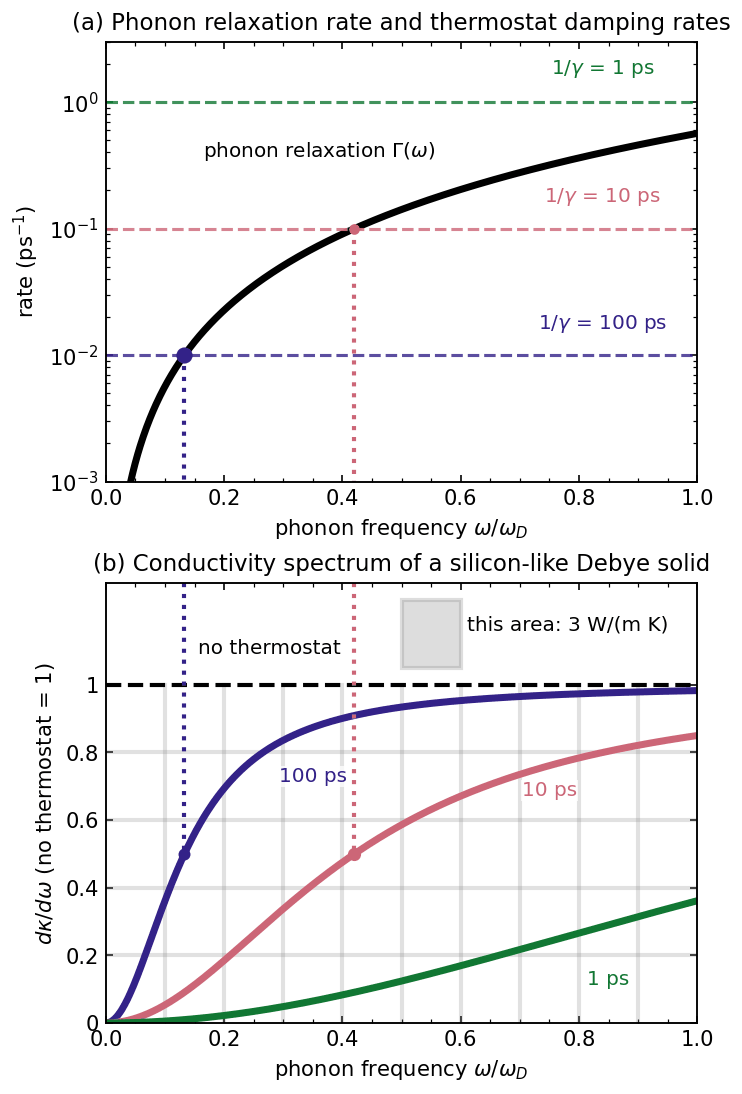

**Panel (b), the dashed line.** This is an infinite, isotropic Debye solid with classical phonons and rough silicon-like inputs at room temperature. Its relaxation rate is $\Gamma\propto\omega^2$. The density of modes grows as $\omega^2$ and their lifetime falls as $\omega^{-2}$, so each frequency interval carries equal heat. The 50 grid cells below the line make up the full conductivity, 150 W/(m K).

**Panel (b), between the dashed line and the 100 ps curve.** A Langevin thermostat left on during a Green–Kubo run damps momenta at rate $\gamma$. Each mode energy then relaxes at $\Gamma+\gamma$, and the fraction $\Gamma/(\Gamma+\gamma)$ of its contribution survives. The area above the curve is the conductivity lost. Count its cells, pairing up the partial ones, and multiply by 3 W/(m K). Keep the count for later.

**Panel (b), the dark blue dotted line.** Compare the missing area on its two sides: the narrow strip on the left holds slightly more than the whole range on the right. Now cube the line's position on the frequency axis. That is the fraction of all modes lying to its left, about 0.2%. A handful of long-lived waves accounts for half the damage.

**Panel (a), where the black curve leaves through the bottom edge.** The rate here is $10^{-3}$ ps$^{-1}$, so this is the crossing for a damping time of 1 ns, which has no curve in panel (b). Read its frequency and compare it with the dark blue crossing. Since $\Gamma\propto\omega^2$, the missing curve is the 100 ps curve squeezed towards the left by the ratio of the two crossings, about a factor of three. The lost area shrinks by nearly the same factor. Divide your count accordingly, convert it, and subtract from 150. The exact integral gives 140 W/(m K); a careful count should land within a few units of that.

Tenfold weaker friction has therefore removed only about two thirds of the error. At weak friction the loss goes as $\sqrt{\gamma}$, so a straight-line extrapolation to $\gamma=0$ from two long damping times still falls short. In a finite periodic cell the longest waves are absent, and the loss becomes linear once $\gamma$ is well below the cell's smallest $\Gamma$.

**Panel (a), the green line.** It passes above the black curve everywhere, so no mode relaxes faster than the thermostat damps it. In panel (b) the green curve is the 100 ps curve stretched tenfold, with only its first tenth fitting below $\omega_D$. The lost area cannot grow tenfold too: that would exceed all 50 cells. Count the cells *under* the green curve instead to see what conductivity remains.

**Panel (b), the lower left corner.** Real silicon probably loses more than these areas suggest, because a larger share of its heat travels in waves with long mean free paths.